# Mirror symmetry in the map does not establish electron–hole symmetry in the device

The authors calculate transmission through a scatterer-free graphene strip of length $L$ between heavily electron-doped contacts. Here $E$ is the carrier energy measured from the strip's Dirac point, $q$ the wave number along the contact edges, and $v$ the carrier velocity. Because the map is unchanged when $E$ changes sign, they conclude that a real device should conduct equally well with electrons ($E>0$) and holes ($E<0$).

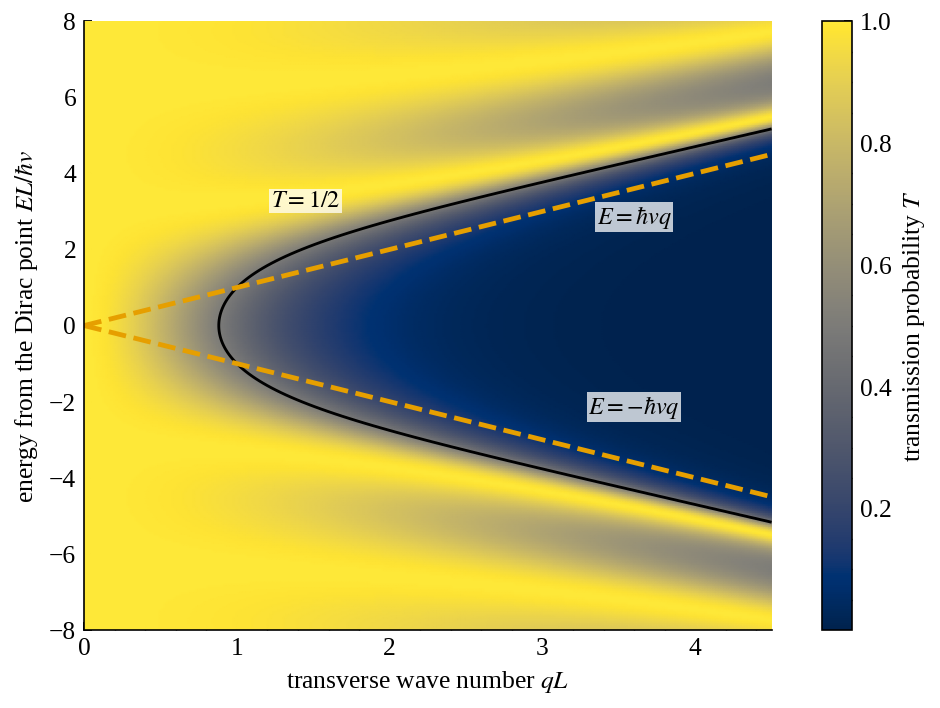

The symmetry is there: at the right edge, the bright stripes just outside the dashed lines lie near $EL/\hbar v=+5.5$ and $-5.5$. But the calculation assumes abrupt contact edges and very high contact doping, and in that limit the sign of $E$ drops out.

In a real edge the doping changes gradually, so the local energy slides down from its large positive contact value. Follow this along a vertical line at $qL=4.5$. To reach the upper stripe, the carrier never enters the wedge between the dashed lines, where no propagating wave exists. To reach the lower stripe, it must cross the whole wedge, from $+4.5$ to $-4.5$.

The cost depends on the distance $d$ over which that crossing happens, which the map does not contain. For a linear crossing, the standard p–n junction result is $T=e^{-\pi qd/2}$. With $d=0.1L$, one edge transmits only $e^{-0.71}\approx0.49$. Two such edges can still resonate, so the lower stripe need not vanish, but the symmetry is no longer guaranteed.

The conclusion needs the calculation repeated with finite contact doping and a justified edge profile, for both signs of $E$. Conductance measured at equal electron and hole densities would test it directly.